# How many terms does a Landau level need?

An electron in a uniform magnetic field $B$ has discrete energies for its motion across the field. Take the first level above the lowest, $N=1$, with no motion along the field. The Dirac equation gives its energy above rest exactly:

$$E = mc^2\left(\sqrt{1+2b}-1\right),\qquad b=\frac{e\hbar B}{m^2c^2}.$$

Here $m$ is the electron mass, $-e$ its charge, and $b=0.227$ at $10^9$ T. For small $b$ the square root can be expanded. One term gives $E\approx mc^2\,b$, a straight line in $B$ (dashed blue, "through $1/m$"). Two terms give $E\approx mc^2\,(b-b^2/2)$ (salmon, "through $1/m^3$"). Panel (a) compares both with the exact level, and panel (b) shows the size of their errors relative to it. The dotted lines mark fields chosen to represent three kinds of neutron star.

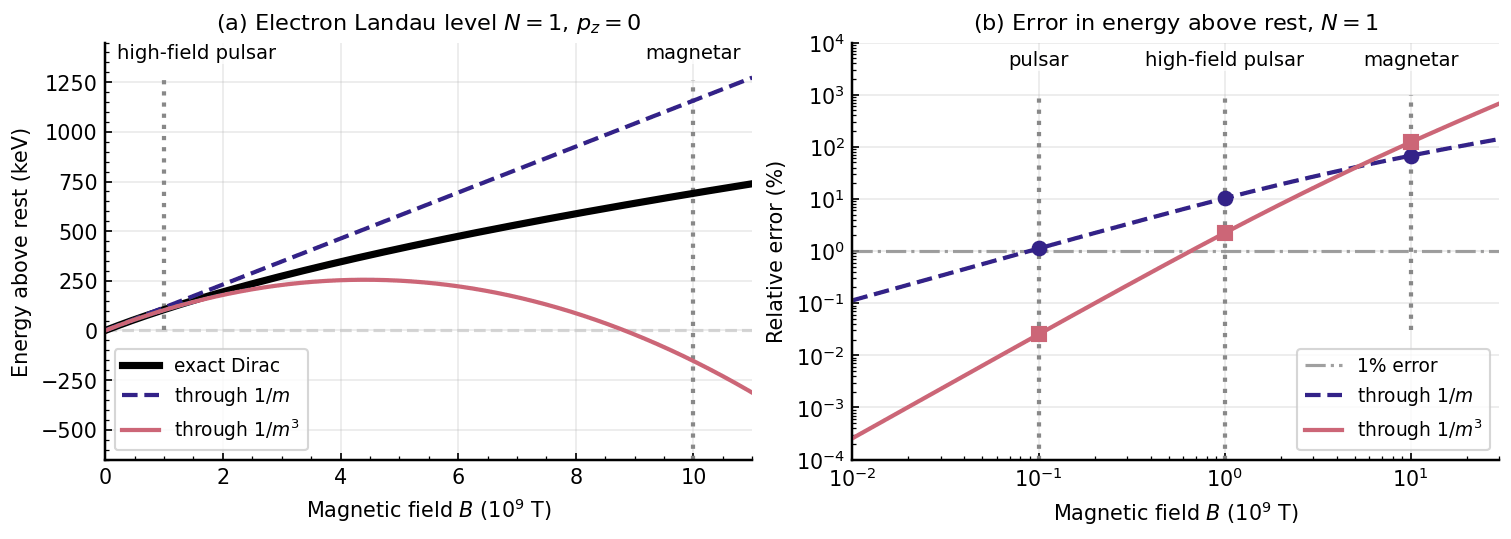

## Question

You want this energy to within 1% of the exact Dirac value, using as few terms of the expansion as possible. In which range of fields should you use the **two-term** formula?

**A.** From about $1\times10^7$ T to $9\times10^7$ T

**B.** From about $9\times10^7$ T to $6.5\times10^8$ T

**C.** From about $9\times10^7$ T to $2\times10^9$ T

**D.** From about $6.5\times10^8$ T to $5\times10^9$ T

## Answer: B

In panel (b), follow the grey dash-dotted line from left to right. It meets the blue curve just before the "pulsar" marker. From there on, one term is no longer enough. It meets the salmon curve a little before the "high-field pulsar" marker, and there two terms stop being enough. The range you want lies between these two crossings.

Both ends can be estimated from the expansion itself:

$$\sqrt{1+2b}-1=b-\frac{b^2}{2}+\frac{b^3}{2}-\dots$$

The error of a truncated formula is roughly the first term left out. Divided by the leading term $b$, this is $b/2$ for one term and $b^2/2$ for two. Setting each equal to 0.01 gives:

- **One term:** $b=0.02$, so $B\approx8.8\times10^7$ T.
- **Two terms:** $b=\sqrt{0.02}=0.141$, so $B\approx6.2\times10^8$ T.

The second estimate falls slightly short of the crossing in the figure. The next term in the series is negative and cancels part of the error, so the formula lasts a little longer than the estimate says.

## Why the other options fail

**A.** The two-term formula is very accurate here, but the blue curve is also below the 1% line. One term already does the job, and the question asks for the fewest.

**C.** The lower end is right, but the upper end is too high. In panel (a), the salmon and black curves still run close together at $2\times10^9$ T, on an axis that spans about 2100 keV. Read the salmon error at the same field in panel (b): it is well above 1%. The full series does converge at this field, since convergence requires only $2b<1$, or $B<2.2\times10^9$ T. That guarantees that the error can be made as small as you like by adding terms. It doesn't guarantee that two terms are enough.

**D.** In this range the salmon curve lies below the blue one, so two terms are better than one. But both curves are above the 1% line, so neither formula is acceptable. At the upper end, where the curves cross, both are wrong by about 40%. Panel (a) shows how they can tie: at that field the straight line is as far above the black curve as the salmon curve is below it. At still higher fields the added term does harm. Look at the sign of the salmon energy at the "magnetar" marker, where the true level lies hundreds of keV above rest.

## What if 1% is not good enough?

The slopes in panel (b) tell you what a stricter demand costs. At low fields, one decade in $B$ changes the blue error by one decade and the salmon error by two, as $b/2$ and $b^2/2$ require.

Now ask for 0.01% instead of 1%. Follow the salmon curve down to $10^{-2}$%: its field limit moves left by only about one decade. The blue limit has to move by two, which takes it off the left edge of the plot. At 1%, the second term extends the usable field range by a factor of about 7; at 0.01%, by about 70. The second term is worth most when the demand is strict.

At that precision, agreement with the Dirac level is no longer agreement with a real electron. The electron's anomalous magnetic moment, left out here, shifts the two spin states that share this level by about 0.06% in opposite directions. At the 1% level, that shift doesn't affect the choice of formula:

| Field | Which of the three curves to use for 1% |
|---|---|
| below about $9\times10^7$ T | blue: one term |
| about $9\times10^7$ to $6.5\times10^8$ T | salmon: two terms |
| above about $6.5\times10^8$ T | black: the exact square root |